Stochastic entropy and total entropy production in overdamped Langevin dynamics

PROBLEM

A particle performs overdamped Brownian motion in a time-dependent potential while in contact with a heat bath.

(a) Derive the equation for its probability density and the rule for averaging increments along trajectories.
(b) Identify the heat given to the bath along one trajectory.
(c) Derive the balance of the stochastic entropy, and show that the mean total entropy production rate is non-negative.
(d) Express the entropy change of the medium through the weights of a path and of its time reverse.
(e) Apply the results to an optical trap whose stiffness is suddenly raised from k to 2k.
(f) Evaluate them for a model trap.

PREMISES AND CONVENTIONS

P1. Dynamics. The position x runs over the whole real line and obeys the Langevin equation

dx = μF(x,t) dt + √(2D) dB,   F = −∂ₓV.   (1)

The mobility μ is a positive constant. B(t) is a standard Wiener process: its increment dB over a time dt is Gaussian, has mean zero and variance dt, and is independent of the initial position and of all earlier increments. The state of the particle is x, its energy is V(x,t), and x keeps its sign under time reversal.

P2. Bath. The bath, also called the medium, stays in equilibrium at the constant temperature T. On receiving heat Q its entropy changes by Q/T. The noise strength obeys the Einstein relation

D = μk_B T.   (2)

P3. Regularity. V is confining and smooth in x. It is smooth in t apart from a finite number of jumps, across which x is continuous. The probability density p(x,t) is positive, smooth in x and normalised. It decays fast enough at large |x| that the integrals below exist and the boundary terms of partial integrations vanish. The limit of vanishing time step may be interchanged with averages.

P4. Signs and symbols. Work W is positive when done on the particle. Heat Q is positive when given to the bath. Angle brackets denote the average over initial positions and noise. A lower-case s is an entropy of one trajectory, and a capital S is its average.

P5. Stochastic products. For a function g(x,t), write gₙ for its value at the point (xₙ,tₙ) of a trajectory on a time grid. In the limit of a fine grid, the Itô product g dx stands for gₙ(xₙ₊₁ − xₙ), and the Stratonovich product g∘dx stands for ½(gₙ + gₙ₊₁)(xₙ₊₁ − xₙ).

SOLUTION

Part (a). Density, current and averages

Step 1. Calculus along a trajectory.

Square (1) and use the Itô rules (dB)² = dt, dB dt = 0 and (dt)² = 0. This gives (dx)² = 2D dt. The second-order term in the Taylor expansion of a smooth function φ(x,t) is therefore of first order in dt, which gives Itô's formula

dφ = ∂ₜφ dt + ∂ₓφ dx + D ∂ₓ²φ dt.   (3)

By P5 the two products differ by ½ dg dx. Since dg dx = ∂ₓg (dx)² = 2D ∂ₓg dt,

g∘dx = g dx + D ∂ₓg dt.   (4)

Put g = ∂ₓφ in (4). The right side is then the sum of the last two terms of (3), so

dφ = ∂ₜφ dt + ∂ₓφ∘dx.   (5)

The ordinary chain rule thus holds with the Stratonovich product.

Step 2. The Fokker–Planck equation.

Take a test function φ(x) that vanishes outside a finite interval, insert (1) in (3) and average. The noise term has mean zero, because dB has mean zero and is independent of the position at the start of the step. Hence

∫ φ ∂ₜp dx = ∫ (μF ∂ₓφ + D ∂ₓ²φ) p dx.

Integrate the first term on the right by parts once and the second twice:

∫ φ ∂ₜp dx = ∫ φ [−∂ₓ(μFp) + D ∂ₓ²p] dx.

Since φ is arbitrary,

∂ₜp = −∂ₓj,   j = μFp − D ∂ₓp.   (6)

This is a continuity equation, and j is the probability current.

Step 3. The mean of a Stratonovich product.

Insert (1) in (4) and average. The noise term drops out as in Step 2, leaving

⟨g∘dx⟩ = dt ∫ (μFg + D ∂ₓg) p dx.

A partial integration turns D p ∂ₓg into −D g ∂ₓp. By the definition of j,

⟨g∘dx⟩ = dt ∫ g j dx.   (7)

Part (b). Heat and medium entropy

Step 4. The first law for one trajectory.

Apply the chain rule (5) to the energy V:

dV = ∂ₜV dt − F∘dx.

The first term is the change of energy caused by changing the potential at fixed position, and it is defined to be the work, dW = ∂ₜV dt. Energy conservation with the signs of P4 reads dV = dW − dQ. Comparison of the two expressions gives

dQ = F∘dx.   (8)

At a jump of the potential the position does not change. The whole change of V is then work, and no heat flows.

By P2 the entropy of the medium changes by

ds_m = dQ/T = (F/T)∘dx.   (9)

Its mean rate follows from (7) with g = F/T:

dS_m/dt = (1/T) ∫ F j dx.   (10)

Part (c). Stochastic entropy and total entropy production

Step 5. Definition.

Solve (6) for the given initial density and evaluate the solution at the actual position of the particle. The stochastic entropy is

s(t) = −k_B ln[ℓ p(x(t),t)].   (11)

The fixed length ℓ makes the argument of the logarithm dimensionless. It cancels from every difference of s; if lengths are measured in units of ℓ, the definition reads s = −k_B ln p. The average of (11) is the Gibbs–Shannon entropy

S(t) = −k_B ∫ p ln(ℓp) dx.   (12)

Both x and p are continuous across a jump of the potential, so s is continuous there too.

Step 6. The balance along one trajectory.

The chain rule (5) applied to (11) gives

ds = −k_B (∂ₜp/p) dt − k_B (∂ₓp/p)∘dx.   (13)

Divide the definition of j in (6) by Dp, and use μ/D = 1/(k_B T) from (2):

−k_B ∂ₓp/p = k_B j/(Dp) − F/T.   (14)

Substitution in (13) yields

ds = −k_B (∂ₜp/p) dt + k_B [j/(Dp)]∘dx − (F/T)∘dx.

By (9) the last term is −ds_m. It is the Einstein relation that makes this identification possible. Define the total entropy change by ds_tot = ds + ds_m. Then

ds_tot = −k_B (∂ₜp/p) dt + k_B [j/(Dp)]∘dx.   (15)

Step 7. The average.

The first term of (15) has mean zero, because p stays normalised:

⟨∂ₜp/p⟩ = ∫ ∂ₜp dx = (d/dt) ∫ p dx = 0.

For the second term use (7) with g = k_B j/(Dp). The result is

dS_tot/dt = k_B ∫ j²/(Dp) dx ≥ 0.   (16)

The inequality holds because D and p are positive. Equation (16) holds under P1 to P3, for any speed of driving and any initial density that these premises admit.

The integrand is continuous and non-negative, so the rate vanishes if and only if j = 0 at every x. By (14) this means ∂ₓ ln p = −∂ₓV/(k_B T), whose normalised solution is the Boltzmann density

p_eq = exp[−V/(k_B T)]/Z,   Z = ∫ exp[−V/(k_B T)] dx.   (17)

Entropy is therefore produced at every instant at which p differs from the Boltzmann density of the current potential.

Step 8. Relation to work.

Define the free energy of the ensemble by A = ⟨V⟩ − TS. The averaged first law gives ⟨Q⟩ = ⟨W⟩ − Δ⟨V⟩, so

T ΔS_tot = T ΔS + ⟨Q⟩ = ⟨W⟩ − ΔA.   (18)

Together with (16) this gives ⟨W⟩ ≥ ΔA. For the density (17), equation (12) becomes S = ⟨V⟩/T + k_B ln(Z/ℓ), and hence A = −k_B T ln(Z/ℓ).

Part (d). Path weights

Step 9. The forward weight.

Consider an interval from 0 to τ on which V is smooth in time. Divide it into N steps of length ε = τ/N, with tₙ = nε, Δₙ = xₙ₊₁ − xₙ and Fₙ = F(xₙ,tₙ). Equation (1) is the limit ε → 0 of the process in which Δₙ is Gaussian with mean μFₙε and variance 2Dε. The noise increments of different steps are independent. The probability density of the path x₁, …, x_N, given its starting point x₀, is therefore the product

P[x|x₀] = (4πDε)^(−N/2) ∏ₙ exp[−(Δₙ − μFₙε)²/(4Dε)],   (19)

where n runs from 0 to N − 1.

Step 10. The reversed weight.

The reversed process obeys the same Langevin equation, with the same μ and T, in the potential V(x,τ − t). The reversed path is x_R(t) = x(τ − t). It starts at x_N and visits the same points in the opposite order.

Its step from xₙ₊₁ to xₙ has displacement −Δₙ. This step starts at the time τ − tₙ₊₁ of the reversed process, when the force at the starting point is F(xₙ₊₁,tₙ₊₁) = Fₙ₊₁. The rule that gave (19) now gives

P_R[x_R|x_N] = (4πDε)^(−N/2) ∏ₙ exp[−(Δₙ + μFₙ₊₁ε)²/(4Dε)].   (20)

Step 11. The ratio.

The prefactors of (19) and (20) cancel. Step n contributes to the logarithm of the ratio the amount

[(Δₙ + μFₙ₊₁ε)² − (Δₙ − μFₙε)²]/(4Dε)
= (Fₙ + Fₙ₊₁)Δₙ/(2k_B T) + με(Fₙ₊₁² − Fₙ²)/(4k_B T).

Here the terms Δₙ² have cancelled and (2) has been used. In the sum over n the second term telescopes:

ln(P/P_R) = [1/(k_B T)] Σₙ ½(Fₙ + Fₙ₊₁)Δₙ + με(F_N² − F₀²)/(4k_B T).

As ε → 0 the last term vanishes, since the forces at the two ends are finite and do not depend on ε. By P5 the remaining sum tends to the Stratonovich integral ∫ F∘dx, which by (8) is the heat Q. Therefore

k_B ln(P[x|x₀]/P_R[x_R|x_N]) = Q/T = Δs_m.   (21)

If the potential has jumps, cut the interval at them and apply (21) to each piece, with one-sided limits of the force at its ends. A jump adds no heat and no factor to either weight, so (21) holds for the whole interval under P1 to P3. The medium entropy is k_B times the logarithm of the ratio of forward to reversed path weight, each conditioned on its own starting point.

Step 12. The integral fluctuation theorem.

Draw the starting point of the forward process from p(x,0), and that of the reversed process from the final forward density p(x,τ). With x_τ = x_N, definition (11) gives Δs = k_B ln[p(x₀,0)/p(x_τ,τ)]. Adding (21),

Δs_tot = k_B ln( p(x₀,0) P[x|x₀] / (p(x_τ,τ) P_R[x_R|x_τ]) ).   (22)

To average exp(−Δs_tot/k_B), multiply it by the forward weight p(x₀,0)P and integrate over all points of the path. The forward weight cancels. What remains is the integral of p(x_τ,τ)P_R over the same points, and this is the normalisation integral of the reversed process. Thus

⟨exp(−Δs_tot/k_B)⟩ = 1.   (23)

If Δs_tot were non-negative with probability 1 and positive with some non-zero probability, the average in (23) would be less than 1. Whenever ΔS_tot > 0, trajectories with Δs_tot < 0 must therefore occur with non-zero probability.

Part (e). The stiffness quench

Step 13. The density.

Model the optical trap as harmonic, with V = ½kx² for t < 0 and V = kx² for t > 0. Before the quench the particle is in equilibrium, so by (17) its starting point x₀ is Gaussian with mean zero and variance σ₀² = k_B T/k.

For t > 0 the force is F = −2kx. Equation (1) is linear, and the integrating factor exp(2μkt) gives

x(t) = x₀ exp(−2μkt) + √(2D) ∫₀ᵗ exp[−2μk(t − t′)] dB(t′).

Introduce the abbreviations

t_r = 1/(4μk),   u = exp(−t/t_r).   (24)

For given x₀, the position is Gaussian with mean x₀√u and variance

2D ∫₀ᵗ exp[−4μk(t − t′)] dt′ = k_B T(1 − u)/(2k).   (25)

The starting point is Gaussian and independent of the noise, so x(t) is Gaussian with mean zero. Its variance is the sum of uσ₀² and (25):

p(x,t) = (2πσ²)^(−1/2) exp[−x²/(2σ²)],   σ² = k_B T(1 + u)/(2k).   (26)

The variance relaxes from σ₀² to σ₀²/2 with the time constant t_r.

Step 14. Current and production rate.

From (26), ∂ₓp = −xp/σ² and D/σ² = 2μk/(1 + u). Hence

j = (−2μk + D/σ²) xp = −u xp/[2t_r(1 + u)].   (27)

The current points towards the centre of the trap. Insert it in (16), and use ∫ x²p dx = σ² and σ²/D = 2t_r(1 + u):

dS_tot/dt = k_B u²σ²/[4t_r²(1 + u)²D] = k_B u²/[2t_r(1 + u)].   (28)

The rate starts at k_B/(4t_r) = μk k_B and tends to zero. To integrate it, change the variable with dt = −t_r du/u:

ΔS_tot(t) = (k_B/2) ∫ᵤ¹ u′ du′/(1 + u′) = (k_B/2)[1 − u + ln((1 + u)/2)].   (29)

Step 15. The two parts separately.

After the quench the potential is constant in time, so the heat equals the loss of potential energy, Q = k(x₀² − x(t)²). Averaging with (26),

ΔS_m = k(σ₀² − σ²)/T = (k_B/2)(1 − u).   (30)

For a Gaussian density, (12) gives S = (k_B/2)[1 + ln(2πσ²/ℓ²)], so

ΔS = (k_B/2) ln(σ²/σ₀²) = (k_B/2) ln((1 + u)/2).   (31)

The entropy of the particle falls, and that of the medium rises. The sum of (30) and (31) reproduces (29), which was obtained from the current. For complete relaxation, u → 0,

ΔS_m = k_B/2,   ΔS = −(k_B/2) ln 2,   ΔS_tot = (k_B/2)(1 − ln 2).   (32)

The work is done at the instant of the quench and equals W = kx₀² − ½kx₀² = ½kx₀². Its mean is k_B T/2. Doubling the stiffness divides Z by √2, so ΔA = (k_B T/2) ln 2 between the two equilibrium states. Equation (18) then gives the same ΔS_tot as (32).

Step 16. Single trajectories.

By (25), the transition density from x₀ to a position y at time t is

G(y|x₀) = C exp[−k(y − x₀√u)²/(k_B T(1 − u))],

where C does not depend on the positions. The potential is constant after the quench, so the reversed process has the same transition density. Since (x₀ − y√u)² − (y − x₀√u)² = (1 − u)(x₀² − y²),

k_B ln[G(y|x₀)/G(x₀|y)] = k(x₀² − y²)/T = Q/T.

This agrees with (21): all paths between the two points release the same heat, so their summed weights have the same ratio as the weights of each path and its reverse.

From (11) and (26), the change of the stochastic entropy is

Δs/k_B = ½ ln((1 + u)/2) + [k/(k_B T)] [y²/(1 + u) − x₀²/2].

Adding Q/(k_B T) gives

Δs_tot/k_B = ½ ln((1 + u)/2) + [k/(k_B T)] [x₀²/2 − u y²/(1 + u)].   (33)

The term containing y² has a fixed sign and a mean of magnitude u/2, so it drops out as u → 0. With the standard Gaussian variable z = x₀/σ₀, complete relaxation gives

Δs_tot = (k_B/2)(z² − ln 2).   (34)

Because ⟨z²⟩ = 1, the mean of (34) is the value in (32). Because ⟨exp(−z²/2)⟩ = 1/√2, it also satisfies (23). The total entropy change is negative for |z| < √(ln 2), which has the probability

P₋ = erf(√((ln 2)/2)).   (35)

Part (f). Numerical illustration

Take a bath at T = 300 K and a model trap with an assumed initial stiffness k = 1.0 × 10⁻⁶ N/m and an assumed mobility μ = 1.0 × 10⁸ m/(N s). The results are those of this model.

Equations (2) and (24) give D = 4.14 × 10⁻¹³ m²/s and t_r = 2.50 ms. The width of the density shrinks from σ₀ = 64.4 nm to 45.5 nm. Immediately after the quench, entropy is produced at the rate 100 k_B per second. Equations (28) to (31) give the later values.

The mean entropy changes of the medium, ΔS_m, and of the particle, ΔS, are plotted with their sum ΔS_tot against the time after the quench, for t_r = 2.50 ms. The medium gains more entropy than the particle loses, so the total rises monotonically towards 0.153 k_B. It levels off sooner than its two parts, because at late times their rates cancel to first order in u and the production rate (28) falls as u².

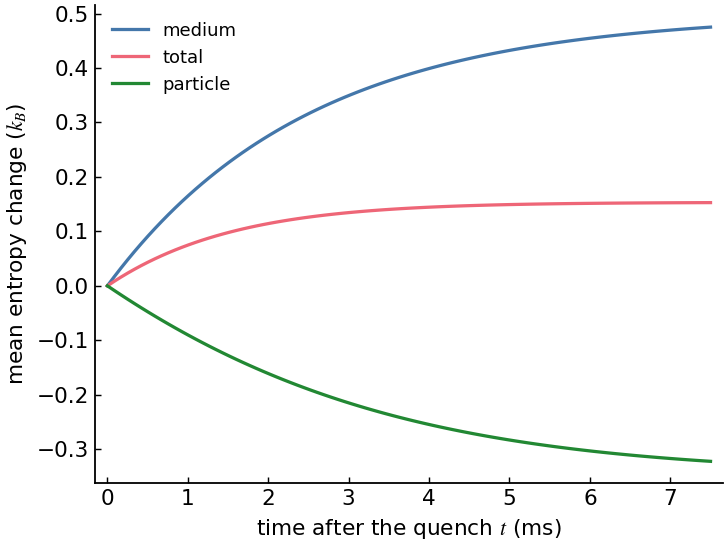

At t = 1 ms: ΔS_m = 0.165 k_B, ΔS = −0.0901 k_B and ΔS_tot = 0.0748 k_B. The rate is 53.8 k_B per second.

At t = 3 ms: ΔS_m = 0.349 k_B, ΔS = −0.215 k_B and ΔS_tot = 0.134 k_B. The rate is 13.9 k_B per second.

At t = 10 ms: ΔS_m = 0.491 k_B, ΔS = −0.337 k_B and ΔS_tot = 0.153 k_B. The rate is 0.0659 k_B per second.

For complete relaxation the mean work is 2.07 × 10⁻²¹ J and the free energy rises by 1.44 × 10⁻²¹ J. The difference, 6.35 × 10⁻²² J, is T ΔS_tot. The mean total entropy production is thus

ΔS_tot = 0.153 k_B = 2.12 × 10⁻²⁴ J/K.

By (34), a particle that is within 53.6 nm of the centre at the instant of the quench ends with a negative total entropy change. The lowest value, −0.347 k_B, belongs to x₀ = 0. By (35) the negative values have the probability P₋ = 0.595. More than half of the trajectories therefore have Δs_tot < 0, while the mean is positive, as (16) requires.